# The zero-sum rule for effective charges

A direct current pushes each ion of a conductor in two ways. The electric field acts on the ion's charge, and the drifting electrons hand momentum to it, which is the electron wind. The effective charge $Z_i^*$ measures the two forces together. The problems below show that the effective charges of a neutral conductor add up to zero, and then work out the balance for a jellium slab with impurities.

## Premises and conventions

- The conductor is uniform along the current direction $x$. It is represented by a cell of length $L$ and volume $V$ with periodic boundary conditions along $x$.
- The cell holds $N_e$ non-relativistic electrons of mass $m$ and charge $-e$, with $e>0$. It also holds rigid ions of charge $Z_ie$, fixed at positions $\mathbf R_i$ with $x$ coordinates $X_i$.
- "Ion" covers every body that acts on the electrons: host ions, impurities, surface atoms and any rigid background. A vacancy has no term of its own and enters through the forces on the ions that are present.
- Ion $i$ acts on an electron through a local potential $u_i(\mathbf r-\mathbf R_i)$. The electron–electron energy $V_{ee}$ and the ion–ion energy $V_{II}$ are functions of coordinate differences. The model contains no magnetic field, whether applied or produced by the current.
- A uniform field $E$ points along $+x$. The potentials of the charges in the cell are periodic, so their fields average to zero along $x$, and $E$ is the voltage drop per unit length.
- Whatever removes the Joule heat exerts no mean force along $x$.

Forces, drift velocities and the current density $J$ are $x$ components. A negative force points against the field, along the electron flow.

## Problem 1. Momentum balance of the electrons

Find the rate of change of the electrons' total momentum in terms of the field and the forces that the electrons exert on the ions.

**Solution.** Describe the field by a vector potential $-Et$ along $x$, which respects the periodic boundary conditions and has no curl. Electron $j$ then has kinetic momentum $\pi_j=p_{xj}-eEt$, and the Hamiltonian is

$$H=\sum_j\frac{\pi_j^2+p_{yj}^2+p_{zj}^2}{2m}+\sum_{j,i}u_i(\mathbf r_j-\mathbf R_i)+V_{ee}+V_{II}.$$

The force of the electrons on ion $i$ is the operator

$$f_i=-\frac{\partial}{\partial X_i}\sum_j u_i(\mathbf r_j-\mathbf R_i)=\sum_j\frac{\partial u_i(\mathbf r_j-\mathbf R_i)}{\partial x_j}.\tag{1}$$

For the total momentum $\Pi=\sum_j\pi_j$, Ehrenfest's theorem gives

$$\frac{d\langle\Pi\rangle}{dt}=\frac{i}{\hbar}\langle[H,\Pi]\rangle+\left\langle\frac{\partial\Pi}{\partial t}\right\rangle .$$

The last term is $-N_eeE$. The kinetic energy commutes with $\Pi$, and a potential energy $U$ contributes $-\sum_j\partial U/\partial x_j$. For $V_{ee}$ this sum is zero, because shifting all electrons together changes no separation between them. For the electron–ion energy it is $-\sum_if_i$ by Eq. (1). Hence

$$\frac{d\langle\Pi\rangle}{dt}=-N_eeE-\sum_i\langle f_i\rangle .\tag{2}$$

## Problem 2. The sum rule

Add up the forces on all ions. Define the effective charges and find their sum for a neutral conductor in steady direct current.

**Solution.** Leaving aside the constraint that holds it in place, ion $i$ feels the mean force

$$F_i=Z_ieE+\langle f_i\rangle-\frac{\partial V_{II}}{\partial X_i}.$$

The ion–ion terms cancel in the sum over $i$, because shifting all ions together leaves $V_{II}$ unchanged. Eliminating $\sum_i\langle f_i\rangle$ with Eq. (2) gives

$$\sum_iF_i=\Big(\sum_iZ_i-N_e\Big)eE-\frac{d\langle\Pi\rangle}{dt}.\tag{3}$$

Neutrality, $\sum_iZ_i=N_e$, removes the first term. The current density is $J=-e\langle\Pi\rangle/(mV)$, so a steady current removes the second. The total force on the ions is zero.

An ion fixed at an arbitrary position can feel a force even in equilibrium at $E=0$. We therefore define the effective charge through the change that the field causes:

$$Z_i^*eE=F_i(E)-F_i(0).$$

The ion–ion forces drop out of this difference, which leaves

$$Z_i^*=Z_i+W_i,\qquad W_i=\frac{\langle f_i\rangle_E-\langle f_i\rangle_0}{eE}.\tag{4}$$

By this convention the direct force acts on the full ionic charge $Z_i$. The wind charge $W_i$ contains the whole change of the electronic force, including any polarisation of the screening cloud. Moving a part of $W_i$ into the direct term would leave $Z_i^*$ unchanged.

In a steady state Eq. (2) gives $\sum_i\langle f_i\rangle_E=-N_eeE$, and in equilibrium it gives $\sum_i\langle f_i\rangle_0=0$. Thus $\sum_iW_i=-N_e$, and neutrality yields the **zero-sum rule**

$$\boxed{\;\sum_i Z_i^*=0\;}\tag{5}$$

The electrons pass on to the ions all the momentum they draw from the field, and this cancels the field's direct push on the ions. The derivation used no assumption about the strength of the scattering or the arrangement of the ions.

For $N_h$ host ions and $N_d$ defect ions, the averages over the two groups obey

$$N_h\overline{Z_h^*}+N_d\overline{Z_d^*}=0.$$

If the defects are pushed along the electron flow on average, the host is pushed the opposite way. Equation (5) constrains the sum, so finding the individual terms takes a model of the scattering.

## Problem 3. The wind force on one scatterer

Problems 3 to 5 use a kinetic model with these further premises:

- The electrons are independent, have energy $\hbar^2k^2/2m$, and form a uniform gas at zero temperature. Their density is $n=N_e/V=k_F^3/3\pi^2$ and their Fermi velocity is $v_F=\hbar k_F/m$.
- Each ion scatters elastically and independently of the others, through a spherically symmetric screened potential.
- The screening cloud stores no momentum, so the momentum lost in a collision goes to the ion.
- Results are of first order in $E$ and are averaged over random ion positions.

Find the force on one scatterer when the Fermi sphere is displaced by $k_d=mv_d/\hbar$, where $v_d$ is the drift velocity.

**Solution.** An electron deflected through the angle $\theta$ gives up, averaged over the azimuth, the momentum $\hbar\mathbf k(1-\cos\theta)$. This defines the transport cross section

$$\sigma=\int(1-\cos\theta)\,\frac{d\sigma}{d\Omega}\,d\Omega .\tag{6}$$

Let $g(\mathbf k)$ be the occupation. Pauli blocking cancels between a collision and its reverse, since $g(1-g')-g'(1-g)=g-g'$. Each electron of speed $v=\hbar k/m$ then contributes its flux times $\sigma\,\hbar k_x$, and with both spins counted

$$f=\int\frac{2\,d^3k}{(2\pi)^3}\,g(\mathbf k)\,v\,\sigma(k)\,\hbar k_x .$$

With $\mu=k_x/k$, the displaced sphere is, to first order,

$$g=g_0+k_d\,\mu\,\delta(k-k_F).\tag{7}$$

The equilibrium part $g_0$ is isotropic and exerts no force. Since $\int\mu^2d\Omega=4\pi/3$, the second part gives

$$f=\frac{k_F^2}{4\pi^3}\,\frac{4\pi}{3}\,k_d\,v_F\,\sigma\,\hbar k_F=n\,m\,v_d\,v_F\,\sigma ,$$

with $\sigma$ taken at $k_F$. Substituting $J=-nev_d$,

$$f=-\frac{\hbar k_F\,\sigma}{e}\,J.\tag{8}$$

The wind force points along the electron flow.

## Problem 4. How the wind is shared

Several species $s$, with densities $n_s$ and transport cross sections $\sigma_s$, scatter the electrons. The field is switched on at $t=0$. Find the steady wind charges, check the sum rule, and follow the total force on the ions in time.

**Solution.** The linearised Boltzmann equation is

$$\frac{\partial g}{\partial t}-\frac{eE}{\hbar}\frac{\partial g_0}{\partial k_x}=\sum_sn_sv\int\frac{d\sigma_s}{d\Omega}\,\big[g(\mathbf k')-g(\mathbf k)\big]\,d\Omega' .$$

Insert Eq. (7). On the left, $\partial g_0/\partial k_x=-\mu\,\delta(k-k_F)$. On the right, the azimuthal average of $\mu'$ about $\mathbf k$ is $\mu\cos\theta$, so the integral reproduces Eq. (6). Every term is proportional to $\mu\,\delta(k-k_F)$, and the displaced sphere solves the equation if

$$m\frac{dv_d}{dt}=-eE-\frac{mv_d}{\tau},\qquad\frac1\tau=v_F\sum_sn_s\sigma_s .$$

Starting from rest,

$$v_d(t)=-\frac{eE\tau}{m}\left(1-e^{-t/\tau}\right).$$

In the steady state $v_d=-eE\tau/m$, and the resistivity is a sum over species:

$$\rho=\frac{m}{ne^2\tau}=\sum_s\rho_s,\qquad\rho_s=\frac{\hbar k_F\,n_s\sigma_s}{ne^2}.\tag{9}$$

Dividing Eq. (8) by $eE=e\rho J$ gives the wind charge:

$$W_s=-\frac{n\,\sigma_s}{\sum_{s'}n_{s'}\sigma_{s'}}=-\frac{n}{n_s}\,\frac{\rho_s}{\rho}.\tag{10}$$

Each species takes a share of the wind equal to its share of the resistivity. The shares add up to one, so $\sum_sn_sW_s=-n$. The ionic charges add up to $+n$ per unit volume, and the kinetic model reproduces Eq. (5).

During the transient, the total force on the ions per unit volume is

$$neE+\sum_sn_sf_s=neE+\frac{nmv_d(t)}{\tau}=neE\,e^{-t/\tau}.$$

This equals $-nm\,dv_d/dt$, as Eq. (3) requires. At $t=0$ the direct force is unopposed, and the cancellation builds up with the time constant $\tau$.

## Problem 5. Cross section of a screened impurity

Model an impurity of charge $Ze$ by the Thomas–Fermi potential

$$u(r)=-\frac{Ze^2}{4\pi\varepsilon_0r}\,e^{-\kappa r},\qquad\kappa^2=\frac{4k_F}{\pi a_0},$$

where $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$ is the Bohr radius. Find $\sigma$, taking the first Born approximation as a premise of the model.

**Solution.** For the wave-vector transfer $q=2k_F\sin(\theta/2)$, the Born amplitude is

$$-\frac{2m}{\hbar^2q}\int_0^\infty r\,u(r)\sin(qr)\,dr=\frac{2Z}{a_0\,(q^2+\kappa^2)},$$

and its square is $d\sigma/d\Omega$. With $1-\cos\theta=q^2/2k_F^2$ and $d\Omega=2\pi q\,dq/k_F^2$, Eq. (6) becomes

$$\sigma=\frac{4\pi Z^2}{a_0^2k_F^4}\int_0^{2k_F}\frac{q^3\,dq}{(q^2+\kappa^2)^2}=\frac{2\pi Z^2}{a_0^2k_F^4}\left[\ln(1+\eta)-\frac{\eta}{1+\eta}\right],\tag{11}$$

where $\eta=4k_F^2/\kappa^2$. The factor multiplying $Z^2$ is the same for all species in one electron gas. If such impurities are the sole scatterers, it cancels in Eq. (10):

$$W_s=-\frac{n\,Z_s^2}{\sum_{s'}n_{s'}Z_{s'}^2}.\tag{12}$$

## Problem 6. A jellium slab with random fixed impurities

Model a metal line as a slab of thickness $d$ = 20 nm between flat walls normal to $z$. The cell is periodic along $x$ and $y$, with length 1000 nm and width 100 nm. A rigid, uniform background of charge density $en_{\rm bg}$ fills the slab, and two impurity species are added at random fixed positions. The following parameters are assumed, so the results belong to the model:

- Background: $n_{\rm bg}$ = 8 × 10²² cm⁻³.
- Species A: $Z_A$ = 1 and $n_A$ = 6 × 10²⁰ cm⁻³.
- Species B: $Z_B$ = 2 and $n_B$ = 10²⁰ cm⁻³.

The slab is neutral and carries a steady current density $J$ = 10⁶ A/cm².

(a) Find the mean effective charge of the impurities without a model of the scattering.

(b) Use the kinetic model, with specular walls, to find the effective charges and forces for each species.

(c) Halve both impurity densities at the same $J$. What happens to the effective charge of species A and to the wind force on it?

**Solution (a).** The potential of the background and its walls is independent of $x$. By Eq. (1) the electrons exert no force on it along $x$, so its wind charge is zero. Its effective charge is its full charge number, $n_{\rm bg}V$. Equation (5) then requires

$$\sum_{\rm impurities}Z_i^*=-n_{\rm bg}V,\qquad\overline{Z^*_{\rm imp}}=-\frac{n_{\rm bg}}{n_A+n_B}.\tag{13}$$

The mean is -114.3. Equation (13) holds for any scattering strength and for each arrangement of the impurities that carries a steady current.

**Solution (b).** Specular reflection reverses $k_z$ and leaves Eq. (7) unchanged. The solution of Problem 4 therefore satisfies the boundary condition at both walls.

Neutrality sets $n=n_{\rm bg}+Z_An_A+Z_Bn_B$, which is 8.08 × 10²² cm⁻³. Then $k_F$ = 13.4 nm⁻¹ and $\eta$ = 2.22. Equation (11) gives $\sigma_A$ = 0.0337 nm² and $\sigma_B$ = 0.135 nm².

The relaxation time is $\tau$ = 1.92 × 10⁻¹⁴ s, and Eq. (9) gives $\rho$ = 2.29 × 10⁻⁸ Ω m. The field is $E=\rho J$ = 229 V/m, and the drift velocity is −0.772 m/s.

Equations (4) and (12) give the entries of the table, in which the background is counted in units of one elementary charge.

| Body | Number in cell | $W$ | $Z^*$ | Number × $Z^*$ | Force on the group (N) |
|---|---|---|---|---|---|
| Background | 1.60 × 10⁸ | 0 | 1 | 1.600 × 10⁸ | 5.88 × 10⁻⁹ |
| Species A | 1.20 × 10⁶ | -80.8 | -79.8 | −9.576 × 10⁷ | −3.52 × 10⁻⁹ |
| Species B | 2.00 × 10⁵ | -323.2 | -321.2 | −6.424 × 10⁷ | −2.36 × 10⁻⁹ |

Species A takes 60 % of the wind and species B takes 40 %. Together their effective charges add up to −1.600 × 10⁸, which cancels the background's contribution and agrees with Eq. (13).

The force on all impurities together is the mirror image of the force on the background at every density of species B, as the zero-sum rule requires. The plot shows the force on each group against $n_B$, with $J$ = 10⁶ A/cm², $n_{\rm bg}$ = 8 × 10²² cm⁻³ and $n_A$ = 6 × 10²⁰ cm⁻³ held fixed. Adding B impurities hardly changes the force on species A, but it raises the resistivity and hence the field, so the direct force on the background grows to balance the extra wind.

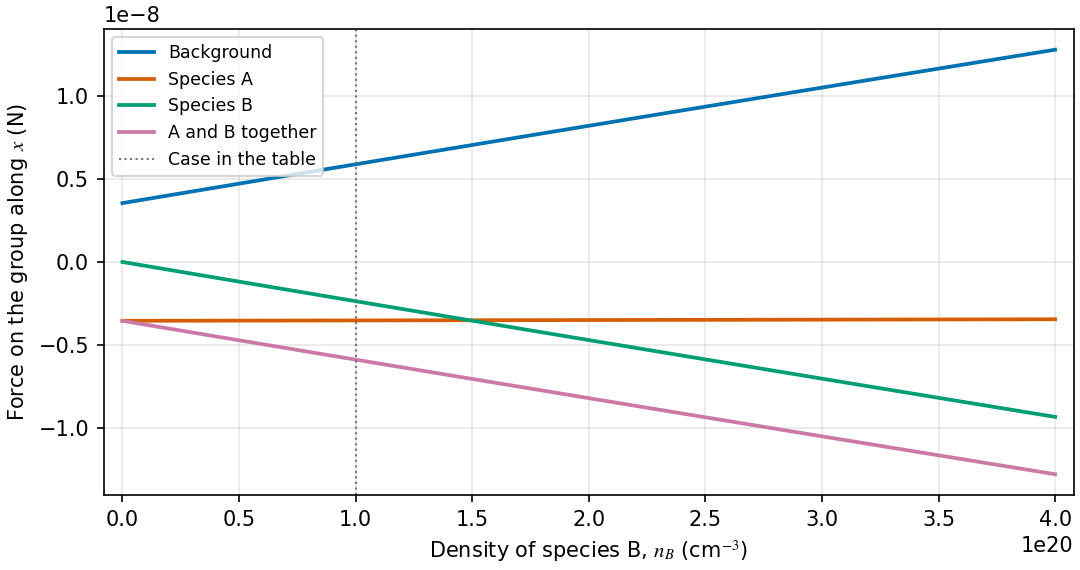

**Solution (c).** At the original densities, Eq. (8) gives a wind force of −2.97 × 10⁻¹⁵ N on one A impurity. Halving both densities lowers $n$ to 8.04 × 10²² cm⁻³. Repeating the steps of (b) gives a field of 116 V/m and $Z_A^*$ = -159.8.

The effective charge is multiplied by 2.00, yet the wind force on one A impurity becomes −2.98 × 10⁻¹⁵ N, a change of less than one percent. At fixed $J$ that force is set by $k_F\sigma_A$. The magnitude of $Z_A^*$ grows because the field by which the force is divided has fallen.

The direct force on the background falls in proportion to the field, to 2.96 × 10⁻⁹ N. The remaining impurities together feel −2.96 × 10⁻⁹ N, and the total force on the slab is again zero.